\section*{Strain-limited wetting by long-range forces}

\subsection*{Premises}

I want the thickness of a flat, strained film that coexists with large strain-free islands of the same substance. I minimise the energy at a fixed amount of deposit and leave out entropy. My zero of energy per atom is that of the relaxed bulk crystal of the deposit. The model has five premises.

\begin{enumerate}
\item The substrate is a rigid half-space of uniform number density $n_s$ and surface area $S$. The film is a flat slab of uniform number density $n_f$, and its thickness $h$ is the number of its atoms per area divided by $n_f$. The whole deposit has the volume $S\theta$, so that $0\le h\le\theta$.

\item Two atoms a distance $r$ apart attract each other with the energy $-C_s/r^6$ for a film--substrate pair and $-C_f/r^6$ for a film--film pair. These energies add pairwise, and I sum them at the unstrained density. Every other interaction, and every departure from this law, is confined to distances below a length $h_0$.

\item The substrate imposes on the film an equal strain $e$ in all in-plane directions, positive for tension and independent of $h$. This residual misfit is the part of the lattice mismatch that the interface does not accommodate. The film is linearly elastic and elastically stable, with a symmetry axis of order three or higher along its normal. Its elastic energy adds to the other energies.

\item The deposit that is not in the film forms fully relaxed islands of fixed shape. An island of volume $V$ has the energy $BV^{2/3}$, with a constant $B>0$ that includes its surfaces, its interface and its effect on the film beneath it.

\item Every film thinner than $h_0$, the bare substrate included, has an energy per area no lower than that of a film of thickness $h_0$ with its elastic energy left out.
\end{enumerate}

\subsection*{The wetting energy}

I begin with one atom at a distance $z$ from a half-space of density $n$ and pair coefficient $C$. A slice of thickness $ds$ at a distance $s$ from the atom consists of rings of radius $\rho$, each holding $2\pi n\rho\,d\rho\,ds$ atoms. The integral over the rings is
\begin{equation}
\int_0^\infty \frac{2\pi\rho\,d\rho}{(\rho^2+s^2)^3}=\frac{\pi}{2s^4},
\end{equation}
and the sum over the slices gives the energy of the atom,
\begin{equation}
u(z)=-nC\int_z^\infty\frac{\pi\,ds}{2s^4}=-\frac{\pi nC}{6z^3}.
\label{eq:atom}
\end{equation}

Next I add a layer of thickness $dh$, with $n_f\,dh$ atoms per area, to a film of thickness $h\ge h_0$, setting the strain aside for the moment. On a half-space of the film substance this layer would shift the surface and create more bulk, which costs nothing on my energy scale. On the finite film the layer has the same surroundings down to the depth $h$, and below that depth substrate replaces film substance. By premise 2 the replaced matter acts through the $r^{-6}$ attraction alone. Equation~\eqref{eq:atom} at $z=h$, taken once for each substance, therefore gives the change $dW$ of the energy per area:
\begin{equation}
\frac{dW}{dh}=-\frac{\pi n_f\,(n_sC_s-n_fC_f)}{6h^3}=-\frac{A}{6\pi h^3},
\label{eq:dW}
\end{equation}
where I define
\begin{equation}
A=\pi^2 n_f\,(n_sC_s-n_fC_f).
\label{eq:A}
\end{equation}
I integrate with $W(\infty)=0$ and collect the energies of the free surface and of the interface of a very thick film in a constant $\gamma$. The energy per area without strain is then $\gamma+W(h)$, with
\begin{equation}
W(h)=\int_h^\infty\frac{A\,dz}{6\pi z^3}=\frac{A}{12\pi h^2}.
\label{eq:W}
\end{equation}
In my sign convention $A>0$ means that the substrate attracts a film atom more strongly than the film substance in its place would. The energy $W$ then falls as the film thickens, so it stabilises the film. I take $A>0$ unless I state otherwise.

\subsection*{The releasable strain energy}

Let $c_{ij}$ be the elastic constants of the film in Voigt notation, with axis 3 along the normal. The in-plane strains are $\varepsilon_{11}=\varepsilon_{22}=e$. This strain is invariant under rotation about the normal, so by the symmetry in premise 3 it produces no shear stress, and the shear strains vanish. The elastic energy per volume is
\begin{equation}
w(\varepsilon_{33})=(c_{11}+c_{12})\,e^2+2c_{13}\,e\,\varepsilon_{33}+\tfrac12 c_{33}\,\varepsilon_{33}^2 .
\end{equation}
The free surface lets the normal strain adjust until the normal stress $\partial w/\partial\varepsilon_{33}=2c_{13}e+c_{33}\varepsilon_{33}$ vanishes. This gives $\varepsilon_{33}=-2c_{13}e/c_{33}$, and substitution yields
\begin{equation}
w=Me^2,\qquad M=c_{11}+c_{12}-\frac{2c_{13}^2}{c_{33}}.
\label{eq:w}
\end{equation}
The biaxial modulus $M$ is positive, because the elastic energy of a stable solid is positive for every nonzero strain. The film stores the energy $wh$ per area. Since the islands are relaxed, each unit of volume that moves from the film into an island releases the whole of $w$.

\subsection*{The limit of large islands}

For any two island volumes, $(V_1+V_2)^{2/3}<V_1^{2/3}+V_2^{2/3}$, because the power $2/3$ is strictly concave and vanishes at zero. Merging two islands thus lowers the energy, and the state of lowest energy has at most one island. Conservation of the deposit fixes its volume at $V=S(\theta-h)$. For $h_0\le h\le\theta$ the total energy per area, less the constant $\gamma$, is
\begin{equation}
G(h)=g(h)+\frac{B\,(\theta-h)^{2/3}}{S^{1/3}},
\qquad
g(h)=Me^2h+\frac{A}{12\pi h^2}.
\label{eq:G}
\end{equation}
The island term lies between zero and $B\theta^{2/3}S^{-1/3}$ for every $h$ in this interval. It therefore vanishes uniformly as $S\to\infty$ at fixed $\theta$, and the problem reduces to minimising $g$. In this limit the island is a reservoir that takes up or supplies atoms at zero energy per atom.

\subsection*{The equilibrium thickness}

The first two derivatives of $g$ are
\begin{equation}
g'(h)=Me^2-\frac{A}{6\pi h^3},\qquad g''(h)=\frac{A}{2\pi h^4}>0 .
\label{eq:derivs}
\end{equation}
The chemical potential of the film, measured from the relaxed bulk, is $\mu=g'/n_f$, since one more atom per area raises $h$ by $1/n_f$. Equilibrium with the reservoir requires $\mu=0$. For $e\ne0$ this equation has the single positive root
\begin{equation}
\boxed{\;h_*=\left(\frac{A}{6\pi Me^2}\right)^{1/3}\;}
\label{eq:hstar}
\end{equation}
To see that it is the global minimum of $g$, I put $x=h/h_*$ and eliminate $A$ through $A=6\pi wh_*^3$. Then $g=wh_*\,[x+1/(2x^2)]$, so that $g(h_*)=\tfrac32 wh_*$ and
\begin{equation}
g(h)-g(h_*)=wh_*\,\frac{(x-1)^2(2x+1)}{2x^2},
\label{eq:gain}
\end{equation}
which is positive for every positive $x\ne1$. In the same variable the chemical potential is
\begin{equation}
\mu=\frac{w}{n_f}\left(1-\frac{1}{x^3}\right).
\label{eq:mu}
\end{equation}
A film thinner than $h_*$ has $\mu<0$ and lowers the energy by drawing atoms from the island. A thicker film has $\mu>0$ and lowers it by giving atoms up. With the constraint $h\le\theta$, the equilibrium thickness is
\begin{equation}
h_{\rm eq}=\min(\theta,\,h_*).
\label{eq:heq}
\end{equation}

I still have to compare this state with films thinner than $h_0$, to which Eq.~\eqref{eq:W} does not apply. For $h\le h_*$, Eq.~\eqref{eq:hstar} gives $wh\le A/(6\pi h^2)=2W(h)$, and hence $g(h_{\rm eq})\le 3W(h_{\rm eq})$. By premise 5 the thin states have energies of at least $W(h_0)$ on the same scale. Because $W\propto h^{-2}$, the inequality $3W(h_{\rm eq})<W(h_0)$ holds when $h_{\rm eq}>\sqrt3\,h_0$. Equation~\eqref{eq:heq} is thus the state of lowest energy under premises 1 to 5, for $S\to\infty$, provided that
\begin{equation}
\theta>\sqrt3\,h_0,\qquad
|e|<e_{\max}=\left(\frac{A}{18\sqrt3\,\pi Mh_0^3}\right)^{1/2}.
\label{eq:range}
\end{equation}

\subsection*{Consequences}

At fixed $A$ and $M$, Eq.~\eqref{eq:hstar} gives
\begin{equation}
h_*\propto|e|^{-2/3}.
\end{equation}
Tension and compression of equal size give the same thickness, and an eightfold smaller strain gives a fourfold thicker film.

For every nonzero strain in the range \eqref{eq:range}, $h_*$ is finite. For $\sqrt3\,h_0<\theta\le h_*$ the film takes up the whole deposit, and for $\theta>h_*$ the excess $\theta-h_*$ goes into the island. This sequence of a wetting layer followed by islands is the Stranski--Krastanov mode. Equation~\eqref{eq:derivs} shows why a small strain suffices: the elastic cost of added thickness is constant, while the long-range gain decays as $h^{-3}$.

The thickness $h_*$ diverges as $e\to0$ and at no other strain. At $e=0$ the energy $g=W$ decreases for all $h\ge h_0$, so $h_{\rm eq}=\theta$ however large the deposit. This is complete wetting, the Frank--van der Merwe mode. If instead $A\le0$ and $e\ne0$, then $g'>0$ for all $h\ge h_0$, and no film thicker than $h_0$ coexists with a large island.

To find how large the island has to be, I keep the island term in Eq.~\eqref{eq:G} and set $G'=0$. With the island size $L=V^{1/3}=[S(\theta-h)]^{1/3}$, this condition reads
\begin{equation}
Me^2-\frac{A}{6\pi h^3}=\frac{2B}{3L}.
\end{equation}
Solving for $h$, I obtain
\begin{equation}
h=h_*\left(1-\frac{L_c}{L}\right)^{-1/3},\qquad L_c=\frac{2B}{3Me^2}.
\label{eq:finite}
\end{equation}
An island with $L\le L_c$ cannot be in balance with a film of any thickness $h\ge h_0$. A larger one is in balance with a film thicker than $h_*$, and Eq.~\eqref{eq:hstar} is recovered for $L\gg L_c$. The size $L_c$ grows as $e^{-2}$, faster than $h_*$ as the strain decreases.

\subsection*{Numerical illustration: a model of Bi on graphite}

For the substrate I use the compiled lattice constants of graphite, $a=$ 2.461~\AA\ (Wikipedia) and $c=$ 6.7076~\AA\ (Lebedeva 2016). I describe it as AB-stacked honeycomb layers with four atoms per hexagonal cell, so that $n_s=8/(\sqrt3\,a^2c)=$ 114~nm$^{-3}$.

For the model Bi film I assume the density $n_f=$ 30~nm$^{-3}$, the pair coefficients $C_s=$ 100~eV\,\AA$^6$ and $C_f=$ 300~eV\,\AA$^6$, the modulus $M=$ 50~GPa and the residual strain $e=$ 0.1\,\%. I also assume $h_0=$ 1~nm and $B=$ 1~J\,m$^{-2}$, and I take a deposit of $\theta=$ 10~nm. The results below rest on these assumed parameters and belong to the model, not to real bismuth.

Equation~\eqref{eq:A} gives $A=$ 0.702~eV, which is positive, so the long-range force stabilises the film. Equation~\eqref{eq:w} gives $w=$ 50~kPa, or $w/n_f=$ 0.0104~meV per atom. Both conditions \eqref{eq:range} are met, since $\sqrt3\,h_0=$ 1.73~nm is below $\theta$ and $e_{\max}=$ 0.479\,\% is above $e$. From Eq.~\eqref{eq:hstar}, the film in equilibrium with a large relaxed island has the thickness
\begin{center}
$h_*=$ 4.92~nm.
\end{center}
The island holds the fraction $1-h_*/\theta=$ 0.508 of the deposit. By Eq.~\eqref{eq:gain} with $x=\theta/h_*$, this state lies 0.161~mJ\,m$^{-2}$ below the uniform film of thickness $\theta$. Equation~\eqref{eq:finite} gives $L_c=$ 13.3~$\mu$m, and an island of size $L=10L_c$ is in balance with a film of 5.10~nm, which exceeds $h_*$ by 3.6\,\%.

Equations~\eqref{eq:hstar} and \eqref{eq:heq} give the thicknesses $h_*$ and $h_{\rm eq}$ in the limit of large islands, which I plot against the strain on logarithmic axes, at fixed $A=$ 0.702~eV, $M=$ 50~GPa and $\theta=$ 10~nm. Below $|e|=$ 0.0345\,\% the film takes up the whole deposit, while at larger strain it thins as $|e|^{-2/3}$ and the excess goes into the island. At $e_{\max}=$ 0.479\,\% the thickness reaches $\sqrt3\,h_0$, and beyond this strain the premises no longer guarantee that the plotted state has the lowest energy.

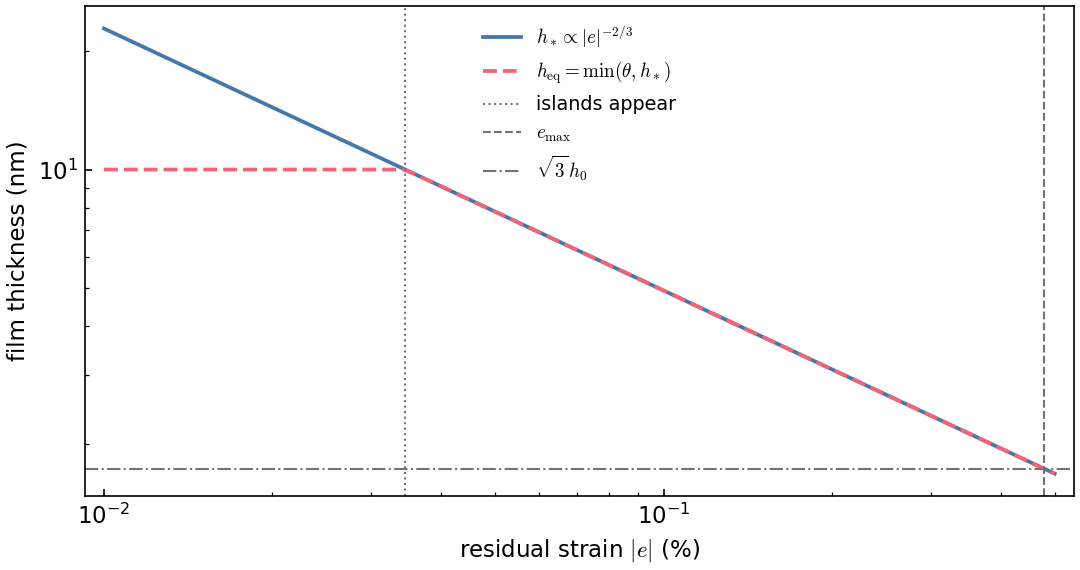

